Dear colleague,

The mean depth and the depth straggling of your tilted implant are fixed by three lengths that do not depend on the tilt. I derive this in a chain of problems, the last of which treats phosphorus in amorphous silicon. My premises are these.

1. The target is homogeneous and isotropic, and the implant does not change it.
2. All ions are of one species and start with the same energy and direction. Their initial state singles out no other direction.
3. Surface losses are neglected. The material is continued through all space, each ion starts at the origin, and the surface is a reference plane through that point. Every ion is counted, wherever it stops.
4. The stopping position has finite second moments.

Angle brackets denote averages over ions. The depth $z$ runs along the inward normal, $x$ lies in the surface and in the plane of incidence, and $y$ completes a right-handed frame. The beam leans toward $+x$ and makes an angle $\alpha$ with the inward normal, with $0\le\alpha<\pi/2$.

## Problem 1. Moments in the frame of the beam

Write the stopping position as $\mathbf r=u\,\mathbf e_u+v\,\mathbf e_v+w\,\mathbf e_w$, where the three vectors are orthonormal and $\mathbf e_w$ is the initial direction. Show that three lengths, independent of $\alpha$, fix all first and second moments of $u,v,w$.

**Solution.** By premises 1 and 3, a rotation about the origin leaves the medium unchanged. Turning the beam therefore turns the distribution of stopping points rigidly, and the distribution of $(u,v,w)$ does not depend on $\alpha$. By premise 2, a rotation about $\mathbf e_w$ also leaves the initial state unchanged, so the distribution is symmetric about the beam axis.

A half turn sends $(u,v,w)$ to $(-u,-v,w)$. Any moment that changes sign under it must vanish:

$$\langle u\rangle=\langle v\rangle=\langle uw\rangle=\langle vw\rangle=0. \tag{1}$$

A quarter turn sends $(u,v,w)$ to $(-v,u,w)$, which gives $\langle uv\rangle=0$ and $\langle u^2\rangle=\langle v^2\rangle$. The remaining moments define the projected range $R_p$, the longitudinal straggling $\Delta R_p$ and the one-axis lateral straggling $\Delta Y$:

$$R_p=\langle w\rangle,\qquad (\Delta R_p)^2=\langle (w-R_p)^2\rangle,\qquad (\Delta Y)^2=\langle u^2\rangle=\langle v^2\rangle. \tag{2}$$

The mean square distance from the beam axis is $\langle u^2+v^2\rangle=2(\Delta Y)^2$. If your lateral spread is a root-mean-square radius, divide it by $\sqrt2$ to obtain $\Delta Y$.

## Problem 2. The mean depth

Express the depth through $u,v,w$ and find its mean $\bar z$.

**Solution.** In $(x,y,z)$ components, choose

$$\mathbf e_u=(\cos\alpha,\,0,\,-\sin\alpha),\qquad \mathbf e_v=(0,1,0),\qquad \mathbf e_w=(\sin\alpha,\,0,\,\cos\alpha).$$

The components of $\mathbf r$ are then

$$x=w\sin\alpha+u\cos\alpha,\qquad y=v,\qquad z=w\cos\alpha-u\sin\alpha. \tag{3}$$

Averaging with (1) and (2) gives

$$\boxed{\bar z=R_p\cos\alpha} \tag{4}$$

together with $\langle x\rangle=R_p\sin\alpha$ and $\langle y\rangle=0$. The centroid stays on the beam axis at the distance $R_p$ from the entry point.

## Problem 3. The depth variance

Find $\sigma_\alpha^2=\langle(z-\bar z)^2\rangle$, and decide whether tilting narrows or broadens the depth distribution.

**Solution.** Subtracting (4) from the depth in (3) leaves $z-\bar z=(w-R_p)\cos\alpha-u\sin\alpha$. Its mean square is

$$\sigma_\alpha^2=\langle(w-R_p)^2\rangle\cos^2\alpha+\langle u^2\rangle\sin^2\alpha-2\langle(w-R_p)u\rangle\sin\alpha\cos\alpha .$$

The last average equals $\langle uw\rangle-R_p\langle u\rangle$, which is zero by (1). Hence

$$\boxed{\sigma_\alpha^2=(\Delta R_p)^2\cos^2\alpha+(\Delta Y)^2\sin^2\alpha} \tag{5}$$

The one-axis straggling appears because $v$ is parallel to the surface and drops out of the depth. We assumed neither a shape for the distribution nor statistical independence of $u$ and $w$, so (4) and (5) hold for any distribution that meets the four premises.

Rearranged, (5) reads

$$\sigma_\alpha^2=(\Delta R_p)^2+\left[(\Delta Y)^2-(\Delta R_p)^2\right]\sin^2\alpha .$$

A plot of your depth variances against $\sin^2\alpha$ is thus a straight line under these premises. Tilting narrows the distribution if $\Delta Y<\Delta R_p$, broadens it if $\Delta Y>\Delta R_p$, and leaves its width unchanged if the two are equal.

## Problem 4. Lateral straggling from two depth profiles

You know the widths $\sigma_0$ at normal incidence and $\sigma_\alpha$ at a tilt $\alpha>0$, for the same ion, energy and target. Each has an independent relative standard error $\varepsilon$. Find $\Delta Y$ and its relative standard error $\varepsilon_Y$ to first order in $\varepsilon$.

**Solution.** Equation (5) gives $\sigma_0=\Delta R_p$, and therefore

$$(\Delta Y)^2=\frac{\sigma_\alpha^2-\sigma_0^2\cos^2\alpha}{\sin^2\alpha}. \tag{6}$$

Varying both widths at fixed angle gives

$$\frac{\delta(\Delta Y)}{\Delta Y}=\frac{\sigma_\alpha^2\,(\delta\sigma_\alpha/\sigma_\alpha)-\sigma_0^2\cos^2\alpha\,(\delta\sigma_0/\sigma_0)}{(\Delta Y)^2\sin^2\alpha}.$$

Independent errors add in quadrature, so

$$\varepsilon_Y=G\,\varepsilon,\qquad G=\frac{\sqrt{\sigma_\alpha^4+\sigma_0^4\cos^4\alpha}}{(\Delta Y)^2\sin^2\alpha}. \tag{7}$$

The factor $G$ diverges as $\alpha^{-2}$ when the tilt goes to zero.

## Problem 5. The concentration profile

Add the premise that the stopping points have a three-dimensional Gaussian distribution with the moments of Problem 1. A laterally unbounded, uniform beam delivers a fluence $\Phi$, counted per unit area perpendicular to the beam. Find the concentration $n(z)$.

**Solution.** Jointly Gaussian variables with zero covariance are independent. With (3), the characteristic function of the depth therefore factorises:

$$\langle e^{ikz}\rangle=\langle e^{ikw\cos\alpha}\rangle\langle e^{-iku\sin\alpha}\rangle=\exp\!\left(ik\bar z-\tfrac12k^2\sigma_\alpha^2\right).$$

This is the characteristic function of a Gaussian with mean (4) and variance (5).

A bundle of the beam with cross-section $A$ covers a surface area $A/\cos\alpha$, so the dose per unit surface area is $D=\Phi\cos\alpha$. Summing over the uniformly spread entry points integrates out $x$ and $y$ and leaves $D$ times the probability density of the depth:

$$n(z)=n_{\max}\exp\!\left[-\frac{(z-\bar z)^2}{2\sigma_\alpha^2}\right],\qquad n_{\max}=\frac{\Phi\cos\alpha}{\sqrt{2\pi}\,\sigma_\alpha}. \tag{8}$$

## Problem 6. The part in front of the surface

Premise 3 lets ions stop at $z<0$. Find their fraction $f$ for the profile (8), and find the mean and variance of the part at $z>0$.

**Solution.** Put $s=(z-\bar z)/\sigma_\alpha$, $t=\bar z/\sigma_\alpha$ and $g(s)=e^{-s^2/2}/\sqrt{2\pi}$. The surface lies at $s=-t$, so

$$f=\int_{-\infty}^{-t}g\,ds=\tfrac12\operatorname{erfc}\frac{t}{\sqrt2}. \tag{9}$$

Using $g'=-sg$, and integrating by parts for the second moment, we have

$$\int_{-t}^{\infty}s\,g\,ds=g(t),\qquad \int_{-t}^{\infty}s^2g\,ds=1-f-t\,g(t).$$

Divide by the remaining fraction $1-f$ and write $\lambda=g(t)/(1-f)$. The part at $z>0$ then has $\langle s\rangle=\lambda$ and $\langle s^2\rangle=1-t\lambda$, so its mean depth and variance are

$$\bar z_+=\bar z+\lambda\sigma_\alpha,\qquad \sigma_+^2=\sigma_\alpha^2\,(1-t\lambda-\lambda^2). \tag{10}$$

These moments describe the infinite-medium profile cut at $z=0$, which includes any ions that crossed the plane and came back. In a half-space bounded by vacuum, an ion follows the same path up to its first outward crossing and is then lost. Each ion that ends at $z<0$ in the infinite medium has made such a crossing, so the fraction ending there is a lower bound on the fraction lost from the half-space.

## Problem 7. Phosphorus in amorphous silicon

Phosphorus ions of 60 keV enter amorphous silicon at 30° with a fluence of 1.0 × 10¹⁴ cm⁻². Represent this case by a model with the assumed values $R_p$ = 80 nm, $\Delta R_p$ = 30 nm and $\Delta Y$ = 25 nm. Find the depth mean and straggling, compare the Gaussian profile with that at normal incidence, and determine how well (6) recovers $\Delta Y$.

**Solution.** Species, energy and material enter through the three assumed lengths, so all the following numbers belong to the model.

At this tilt $\cos^2\alpha=3/4$ and $\sin^2\alpha=1/4$. Equation (4) gives a mean depth of 69.3 nm, and the centroid lies 40 nm sideways from the entry point. In (5), the longitudinal term is 675 nm² and the lateral term is 156 nm². The lateral term supplies 18.8 % of the variance and raises the width from $\Delta R_p\cos\alpha$ = 26.0 nm to $\sigma_\alpha$ = 28.8 nm.

The depth straggling $\sigma_\alpha$ from (5) is plotted against the tilt at fixed $\Delta R_p$ = 30 nm: it falls for the assumed $\Delta Y$ = 25 nm, stays constant for $\Delta Y=\Delta R_p$, and rises for $\Delta Y$ = 35 nm. Each of these curves runs from $\Delta R_p$ at normal incidence toward its own $\Delta Y$ at grazing incidence. The longitudinal part $\Delta R_p\cos\alpha$ alone goes to zero instead, so it underestimates the width more and more as the tilt grows.

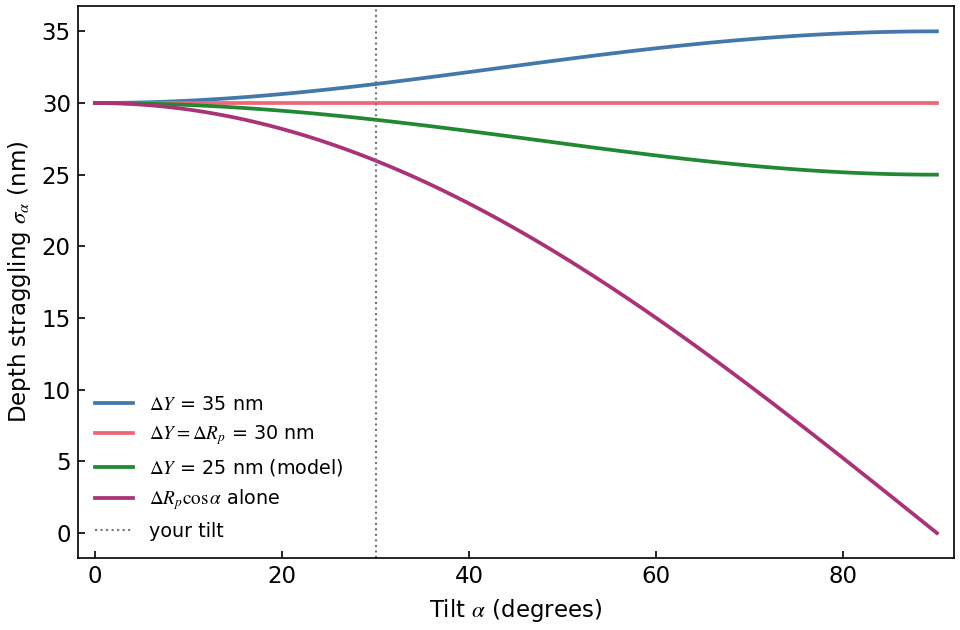

With the Gaussian premise, (8) to (10) complete the comparison at equal beam fluence.

| Quantity | Normal incidence | Tilt of 30° |
|---|---|---|
| Mean depth $\bar z$ (nm) | 80.0 | 69.3 |
| Depth straggling $\sigma_\alpha$ (nm) | 30.0 | 28.8 |
| Dose $D$ (cm⁻²) | 1.00 × 10¹⁴ | 8.66 × 10¹³ |
| Peak concentration $n_{\max}$ (cm⁻³) | 1.33 × 10¹⁹ | 1.20 × 10¹⁹ |
| Fraction $f$ at $z<0$ (%) | 0.38 | 0.81 |
| Mean of the cut profile $\bar z_+$ (nm) | 80.3 | 69.9 |
| Width of the cut profile $\sigma_+$ (nm) | 29.5 | 28.0 |

For the recovery of $\Delta Y$, (7) gives $G$ = 6.85. An error of 1 % in each of your widths thus becomes 6.9 % in $\Delta Y$. If you insert the cut widths $\sigma_+$ into (6), you obtain 23.0 nm, which is 8.2 % below the assumed $\Delta Y$, although the cut removes less than one percent of the ions from either profile. The widths to use in (6) are those of the whole Gaussians (8).

Under the four premises, the tilt of 30° reduces the model's mean depth by 13.4 % and its depth straggling by 3.9 %, to **$\bar z$ = 69.3 nm and $\sigma_\alpha$ = 28.8 nm**.